Hi Leila,

You asked whether the 50 nm film can go into the 77 K model with the bulk density of states. For the subthreshold electron density, no: at a given Fermi level, bulk counting gives about 1.5 times too many electrons. Please use the sum over subbands. The reason is in panel (d), along the bottom edge of the shaded half-disc.

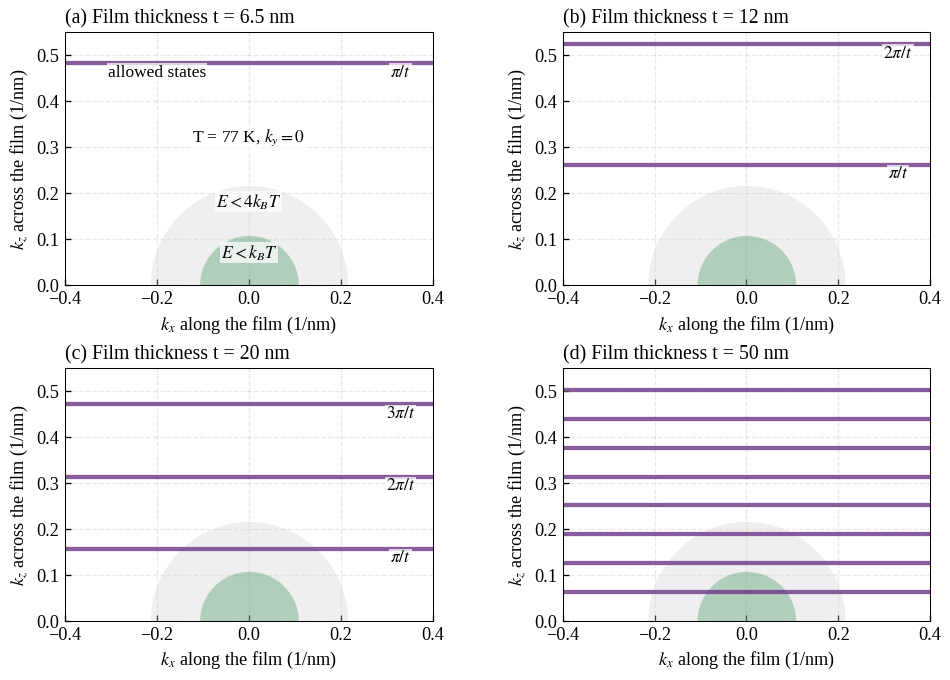

The purple lines are the allowed states of a flat-potential, hard-wall film with an electron mass close to that of GaAs. The shading shows which states lie within $k_BT$ and $4k_BT$ of the bulk band edge. Count the lines that cut the green region in (d). That is all a 50 nm film has to offer where thermal occupation is strongest.

Bulk counting replaces each line by a strip of width $\pi/t$, where $t$ is the thickness, with half of the strip above the line and half below. Stack these strips and they cover everything from half a spacing upwards. The half-strip resting on the $k_x$ axis belongs to no line. Bulk counting fills it anyway, and it lies where the Boltzmann factor is largest.

No line can sit at $k_z = 0$ to claim that strip. The wave across the film is $\sin(k_z z)$, which must vanish at both walls, and with $k_z = 0$ it vanishes everywhere. A thicker film brings the lines closer together, but the bottom one is still missing.

To put a number on it, read two heights in (d): the lowest line, $k_1$, and the top of the green region, $k_T$. Their ratio $r = k_1/k_T$ comes out close to 0.59. Motion in the plane contributes the same factor to every line, so line number $n$ carries the relative weight $e^{-n^2r^2}$. The three lines that reach the shading give

$$0.71 + 0.25 + 0.04 = 1.00,$$

and the lines above them add less than 0.01. Bulk counting turns the sum into an integral:

$$\int_0^\infty e^{-n^2r^2}\,dn = \frac{\sqrt{\pi}}{2r} \approx 1.50.$$

The difference is 0.50, half the weight of a line at $k_z = 0$, just as the empty half-strip suggests. A third of the bulk electrons don't exist in the film.

What surprised me is how slowly this fades. The lowest subband edge is already only $r^2 \approx 0.35$ in units of $k_BT$, and it falls roughly as $1/t^2$. The missing fraction is $r/\sqrt{\pi}$, which falls only as $1/t$. To bring it down to 10% at 77 K you would need a film of about 170 nm.

Don't carry that half-line rule over to the thin samples, though. In (b) it would remove more electrons than bulk counting supplies. There the lowest line clears even the grey region, and the density is set by the exponential tail of that one subband.

If all you need from the 50 nm device is its threshold voltage, the bulk value may still do. Making up for a factor of 1.5 takes a shift of $(k_BT/q)\ln 1.5$, with $q$ the elementary charge, or about 2.7 mV. For the density at fixed Fermi level, keep the subbands.

Best,
Tomás

Cost: the calculation behind this took 0.03 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
